**Student:** A large polaron is an electron in a well that it dug itself. I would say that light frees it once the photon supplies the binding energy $E_p$. Why is the threshold quoted as $3E_p$?

**Lecturer:** Because the lattice has no time to fill the well in. Here are the premises.

1. The electron has an isotropic band mass $m$ and an envelope function $\psi$, and the crystal is a continuum.
2. The lattice is classical and static. It sits at its energy minimum before absorption and does not move during it. Its vibrational quantum $\hbar\omega$ is small compared with the threshold energy.
3. The slow, ionic polarisation responds linearly. Energies are counted from the band edge of the undeformed crystal.

I use SI units. The electron has charge $-e$, $\Omega$ is the angular frequency of the light, and

$$C=\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

**Student:** Why the difference of inverse dielectric constants?

**Lecturer:** Put a test electron at distance $r$ from a fixed electron. Their repulsion is $e^2/(4\pi\varepsilon_0\varepsilon_\infty r)$ if the fast electronic polarisation alone responds, and $e^2/(4\pi\varepsilon_0\varepsilon_s r)$ if the ions respond too. The ions therefore contribute $-C/r$. That is the part that can be frozen.

## The energy ledger

**Lecturer:** Let $V(\mathbf r)$ be the electron's potential energy in the ionic polarisation, and $\rho=|\psi|^2$ with $\int\rho\,d^3r=1$. The total energy is

$$E[\psi,V]=T+\int V\rho\,d^3r+\frac1{8\pi C}\int|\nabla V|^2d^3r,\qquad T=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r .$$

The last term is the elastic cost of the polarisation. Varying $V$ gives $\nabla^2V=4\pi C\rho$, so

$$V(\mathbf r)=-C\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',$$

which is the $-C/r$ response we wanted. Define

$$U=C\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

Then $\int V\rho\,d^3r=-U$. Integrating the elastic term by parts gives $-\frac12\int V\rho\,d^3r=U/2$. With the lattice relaxed, $E=T-U/2$.

**Student:** You still don't know $\psi$.

**Lecturer:** I don't need it for the ratios. Replace $\psi(\mathbf r)$ by $\lambda^{3/2}\psi(\lambda\mathbf r)$. The norm is unchanged, $T$ becomes $\lambda^2T$, and $U$ becomes $\lambda U$. At the minimum the derivative of $\lambda^2T-\lambda U/2$ vanishes at $\lambda=1$:

$$2T-\frac U2=0\quad\Rightarrow\quad U=4T .$$

The total energy is then $-T$, and we call it $-E_p$. The ledger reads

| Quantity | Value |
|---|---|
| kinetic energy $T$ | $E_p$ |
| lattice energy $U/2$ | $2E_p$ |
| electron energy in the frozen well, $T-U$ | $-3E_p$ |
| electron–lattice energy $-U$ | $-4E_p$ |

Now ionise. Before absorption the total energy is $-E_p$. Afterwards the electron is far away with kinetic energy $\hbar^2k^2/2m$, and the lattice still stores $2E_p$. Energy conservation gives

$$\hbar\Omega=3E_p+\frac{\hbar^2k^2}{2m},\qquad \hbar k=\sqrt{2m(\hbar\Omega-3E_p)} .$$

**Student:** So my $E_p$ was wrong?

**Lecturer:** It answers another question. If the lattice relaxes as the electron leaves, the final energy is zero and the cost is $E_p$. Light at fixed lattice pays the extra $2E_p$, which is left behind as deformation.

## A wave function with a size

**Student:** For a cross-section you do need $\psi$.

**Lecturer:** Premise 4: take $\psi=(\pi R^3)^{-1/2}e^{-r/R}$ and choose $R$ to minimise the energy. Since $|\nabla\psi|^2=\psi^2/R^2$, the kinetic energy is $T=\hbar^2/(2mR^2)$. For $U$, go to Fourier space. The density $e^{-2r/R}/(\pi R^3)$ has the transform $(1+k^2R^2/4)^{-2}$, and $1/r$ has the transform $4\pi/k^2$. With $z=kR/2$,

$$U=\frac{2C}{\pi}\int_0^\infty\frac{dk}{(1+k^2R^2/4)^4}=\frac{4C}{\pi R}\int_0^\infty\frac{dz}{(1+z^2)^4}=\frac{4C}{\pi R}\cdot\frac{5\pi}{32}=\frac{5C}{8R}.$$

Minimising $\hbar^2/(2mR^2)-5C/(16R)$ over $R$ gives

$$R=\frac{16\hbar^2}{5mC},\qquad E_p=\frac{\hbar^2}{2mR^2}=\frac12\left(\frac5{16}\right)^2\frac{mC^2}{\hbar^2}.$$

With the Fröhlich constant $\alpha=(C/\hbar)\sqrt{m/(2\hbar\omega)}$ we have $mC^2/\hbar^2=2\alpha^2\hbar\omega$. Hence $E_p=(5/16)^2\alpha^2\hbar\omega$, and the threshold is 0.293 $\alpha^2\hbar\omega$. The frequency $\omega$ cancels from this product, as it must for a static lattice.

**Student:** Is $-3E_p$ still right? An exponential isn't an eigenfunction of that well.

**Lecturer:** The scaling argument used stationarity in size, and we have just optimised the size, so all four ratios survive. What changes is the meaning of $T-U$. For the true minimiser it is an eigenvalue, because varying $\psi$ at fixed norm gives the Schrödinger equation in the well $V$. For the exponential it is the expectation value of that Hamiltonian, and I take it as the initial energy.

**Student:** Then how far does the threshold move with a better shape?

**Lecturer:** Any shape with length scale $R$ has $T=t\hbar^2/(mR^2)$ and $U=uC/R$, with pure numbers $t$ and $u$. Minimising over $R$ gives a binding energy of $u^2mC^2/(16t\hbar^2)=(u^2/8t)\,\alpha^2\hbar\omega$. The exponential has $t=1/2$ and $u=5/8$, which returns $(5/16)^2$. Now try $(1+s+\beta s^2)e^{-s}$ with $s=r/R$ and $\beta=$ 0.45. Numerical integration gives $t=$ 0.125 and $u=$ 0.330, hence a threshold of 0.3255 $\alpha^2\hbar\omega$. A trial function cannot overestimate $E_p$, so the threshold of the true minimiser is at least this large. For the band shape I stay with the exponential and its own $E_p$, so that size and energy belong to the same state.

## From golden rule to cross-section

**Lecturer:** Two more premises.

5. The final states are plane waves of mass $m$ in a volume $\mathcal V$, so the well's action on the outgoing electron is dropped.
6. The light is weak, linearly polarised along $x$, and uniform over the polaron. The host is nonmagnetic and has a real refractive index $n$. The electron feels the macroscopic field.

With vector potential $A_0\cos\Omega t$, the coupling is $(e/m)A_0\,p_x\cos\Omega t$, and its absorbing part has amplitude $eA_0p_x/(2m)$. The golden rule gives the rate

$$w=\frac{2\pi}{\hbar}\left(\frac{eA_0}{2m}\right)^2M,\qquad M=\sum_{\mathbf k}|\langle\mathbf k|p_x|\psi\rangle|^2\,\delta\!\left(3E_p+\frac{\hbar^2k^2}{2m}-\hbar\Omega\right).$$

The field amplitude is $\Omega A_0$, so the intensity is $I=\frac12n\varepsilon_0c\,\Omega^2A_0^2$. The cross-section is absorbed power over intensity:

$$S=\frac{\hbar\Omega\,w}{I}=\frac{\pi e^2}{n\varepsilon_0c\,m^2\Omega}\,M .$$

**Student:** A plane wave isn't orthogonal to $\psi$. Doesn't that contaminate $M$?

**Lecturer:** Not here. $\psi$ is spherical, so $p_x\psi$ has angular momentum $l=1$ and picks out the $l=1$ part of the plane wave. That part is orthogonal to $\psi$ by symmetry.

Now the matrix element. Acting to the left, $p_x$ gives $\hbar k_x$, so

$$\langle\mathbf k|p_x|\psi\rangle=\frac{\hbar k_x}{\sqrt{\mathcal V}}\,\tilde\psi(k),\qquad \tilde\psi(k)=\int e^{-i\mathbf k\cdot\mathbf r}\psi\,d^3r=\frac{1}{\sqrt{\pi R^3}}\,\frac{8\pi R^3}{(1+k^2R^2)^2}.$$

Write $q=kR$. Then $|\tilde\psi|^2=64\pi R^3/(1+q^2)^4$. Replace the sum by $\mathcal V\int d^3k/(2\pi)^3$. The angular average of $k_x^2$ is $k^2/3$, and the delta function turns $k^2dk$ into $mk/\hbar^2$:

$$M=\frac1{2\pi^2}\cdot\frac{\hbar^2k^2}{3}\cdot\frac{64\pi R^3}{(1+q^2)^4}\cdot\frac{mk}{\hbar^2}=\frac{32m}{3\pi}\,\frac{q^3}{(1+q^2)^4}.$$

The spin is unchanged by the light, so there is no spin factor. The cross-section per polaron is

$$\boxed{S(\Omega)=\frac{32}{3}\,\frac{e^2}{n\varepsilon_0c\,m\,\Omega}\,\frac{(kR)^3}{[1+(kR)^2]^4}},\qquad \hbar\Omega>3E_p,$$

and this channel contributes zero below the threshold. Transitions between bound states of the frozen well are a separate channel, which I do not calculate.

**Student:** Can you check the prefactor without redoing the same steps?

**Lecturer:** By completeness. Plane waves form a complete set, so $\int M\,d(\hbar\Omega)$ must equal $\langle p_x^2\rangle=2mT/3=\hbar^2/(3R^2)$. Since $d(\hbar\Omega)=\hbar^2q\,dq/(mR^2)$,

$$\int M\,d(\hbar\Omega)=\frac{32\hbar^2}{3\pi R^2}\int_0^\infty\frac{q^4\,dq}{(1+q^2)^4}=\frac{32\hbar^2}{3\pi R^2}\cdot\frac{\pi}{32}=\frac{\hbar^2}{3R^2}.$$

## Momentum or position?

**Student:** My course used the matrix element of $x$, not $p_x$. Isn't it the same?

**Lecturer:** It is when both states are eigenstates of one Hamiltonian with a local potential. Then $|\langle f|p_x|i\rangle|=m\Omega\,|\langle f|x|i\rangle|$. Premises 4 and 5 break that condition. In Fourier space $x$ acts as $i\,\partial/\partial k_x$, and

$$\frac{\partial}{\partial k_x}\frac1{(1+k^2R^2)^2}=-\frac{4k_xR^2}{(1+k^2R^2)^3}.$$

Because $E_p=\hbar^2/(2mR^2)$, energy conservation reads $\hbar\Omega=E_p(3+q^2)$. The ratio of the two amplitudes is therefore

$$\frac{m\Omega|\langle\mathbf k|x|\psi\rangle|}{|\langle\mathbf k|p_x|\psi\rangle|}=\frac{4m\Omega R^2}{\hbar(1+q^2)}=\frac{2(3+q^2)}{1+q^2}.$$

**Student:** At threshold that is a factor 6 in amplitude and 36 in cross-section! Why should I believe yours?

**Lecturer:** Apply the Thomas–Reiche–Kuhn sum rule. For one electron in a local potential, the oscillator strengths from the ground state are nonnegative and add up to 1. The ionisation channel may take at most 1. In the momentum form its share is

$$f=\frac2m\int\frac{M}{\hbar\Omega}\,d(\hbar\Omega)=\frac{128}{3\pi}\int_0^\infty\frac{q^4\,dq}{(3+q^2)(1+q^2)^4}.$$

With $v=1+q^2$ the integrand splits into

$$\frac{(v-1)^2}{(v+2)v^4}=\frac{9}{16(v+2)}-\frac{9}{16v}+\frac{9}{8v^2}-\frac{5}{4v^3}+\frac1{2v^4}.$$

The integrals over $q$ of $1/(v+2)$, $1/v$, $1/v^2$, $1/v^3$ and $1/v^4$ are $\pi/(2\sqrt3)$, $\pi/2$, $\pi/4$, $3\pi/16$ and $5\pi/32$. Adding up,

$$f=4\sqrt3-\frac{20}{3},$$

which is 0.262. For the position form, multiply the integrand by the squared ratio:

$$f_x=\frac{512}{3\pi}\int_0^\infty\frac{q^4(3+q^2)}{(1+q^2)^6}\,dq=\frac{512}{3\pi}\left(3\cdot\frac{3\pi}{512}+\frac{3\pi}{512}\right)=4 .$$

The position form breaks the sum rule with these states; the momentum form respects it. That rules out one choice. It does not make the other one the result for the full frozen well, and $S$ remains conditional on premises 4 and 5.

## The shape of the band

**Student:** Where is the maximum, then? At $3E_p$?

**Lecturer:** No, $S$ vanishes there. Set $y=q^2=\hbar\Omega/E_p-3$. Then

$$S\propto g(y)=\frac{y^{3/2}}{(3+y)(1+y)^4}.$$

Just above threshold $S$ rises as $(\hbar\Omega-3E_p)^{3/2}$. Setting the logarithmic derivative to zero,

$$\frac{3}{2y}-\frac1{3+y}-\frac4{1+y}=0\quad\Rightarrow\quad 7y^2+14y-9=0 .$$

There is one positive root, so the band has one maximum:

$$y_{\rm pk}=\frac4{\sqrt7}-1,\qquad \hbar\Omega_{\rm pk}=\left(2+\frac4{\sqrt7}\right)E_p .$$

The coefficient is 3.51. For large $y$, $g\to y^{-7/2}$, so the tail falls as $\Omega^{-7/2}$.

**Student:** A rise on one side and a tail on the other doesn't yet prove a lopsided peak.

**Lecturer:** Then solve $g(y)=g(y_{\rm pk})/2$. The roots are $y=$ 0.142 and $y=$ 1.56. Measured from the maximum, the half-width is 0.370 $E_p$ on the low-energy side and 1.04 $E_p$ on the high-energy side. The upper side is more than twice as wide.

Solving $g(y)=g(y_{\rm pk})/2$ means cutting the band at half its height. The plot shows this cut for $S$ divided by its maximum value, against $\hbar\Omega/E_p$, with $E_p$, $R$ and $n$ held fixed. The curve leaves zero at $3E_p$, climbs quickly to its maximum and falls more slowly, so the upper crossing lies farther from the maximum than the lower one.

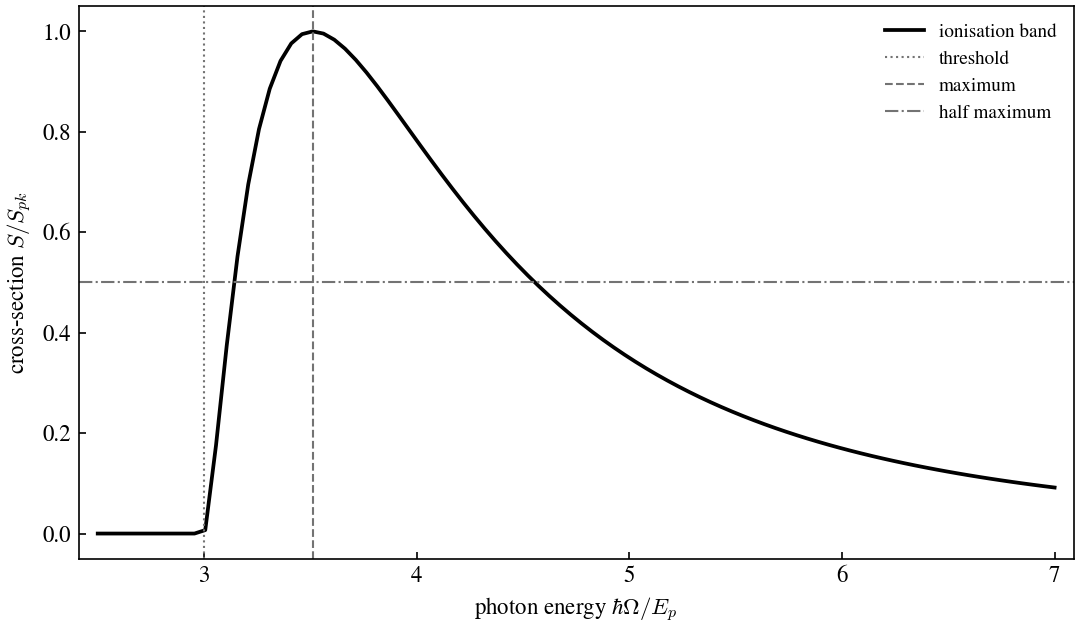

## A mid-infrared band for a model of reduced SrTiO₃

**Student:** Put in numbers.

**Lecturer:** We model the carriers of reduced SrTiO₃ as isolated polarons at a given density of 10¹⁹ cm⁻³. The compiled values are $\varepsilon_s=$ 310 (room temperature, Hong 2013), $\varepsilon_\infty=$ 5.2 (temperature not stated, Pishtshev 2010) and lattice constant $a=$ 3.905 Å (room temperature, Zhang 2017). The band mass is an assumed 2 electron masses, and the refractive index is taken as $n=\sqrt{\varepsilon_\infty}$. The formulas above then give

| Quantity | Model value |
|---|---|
| radius $R$ | 4.48 Å |
| binding energy $E_p$ | 95.0 meV |
| threshold $3E_p$ | 285 meV |
| maximum $\hbar\Omega_{\rm pk}$ | 334 meV |
| half-maximum points | 298 and 433 meV |
| cross-section at the maximum | 3.43 × 10⁻¹⁷ cm² |
| absorption coefficient at the maximum | 343 cm⁻¹ |

The last entry is density times cross-section.

**Student:** Your radius is barely larger than the lattice constant. Is this still a continuum?

**Lecturer:** Count what lies beyond the sphere $k=\pi/a$, which fits inside the cubic Brillouin zone. With $q_c=\pi R/a$, the share of the norm outside it is

$$\frac{32}{\pi}\int_{q_c}^\infty\frac{q^2\,dq}{(1+q^2)^4},$$

which is 0.27 percent. The share of $U$ outside it is

$$\frac{32}{5\pi}\int_{q_c/2}^\infty\frac{dz}{(1+z^2)^4},$$

which is 0.20 percent. The share of $T$ outside it is

$$\frac{32}{\pi}\int_{q_c}^\infty\frac{q^4\,dq}{(1+q^2)^4},$$

which is 6.1 percent. The norm, $U$ and $T$ each draw less than a tenth of their value from wavevectors outside the sphere.

**Student:** And the frozen lattice?

**Lecturer:** That stays a premise. The data used here fix no vibrational quantum, so the table describes the static limit, which requires $\hbar\omega$ to be small compared with 285 meV. With the improved shape and the same inputs, the threshold bound is 317 meV. All these energies scale with the assumed mass, so they are the model's numbers: an ionisation edge at $3E_p$, a maximum at 334 meV, and a tail towards higher photon energy.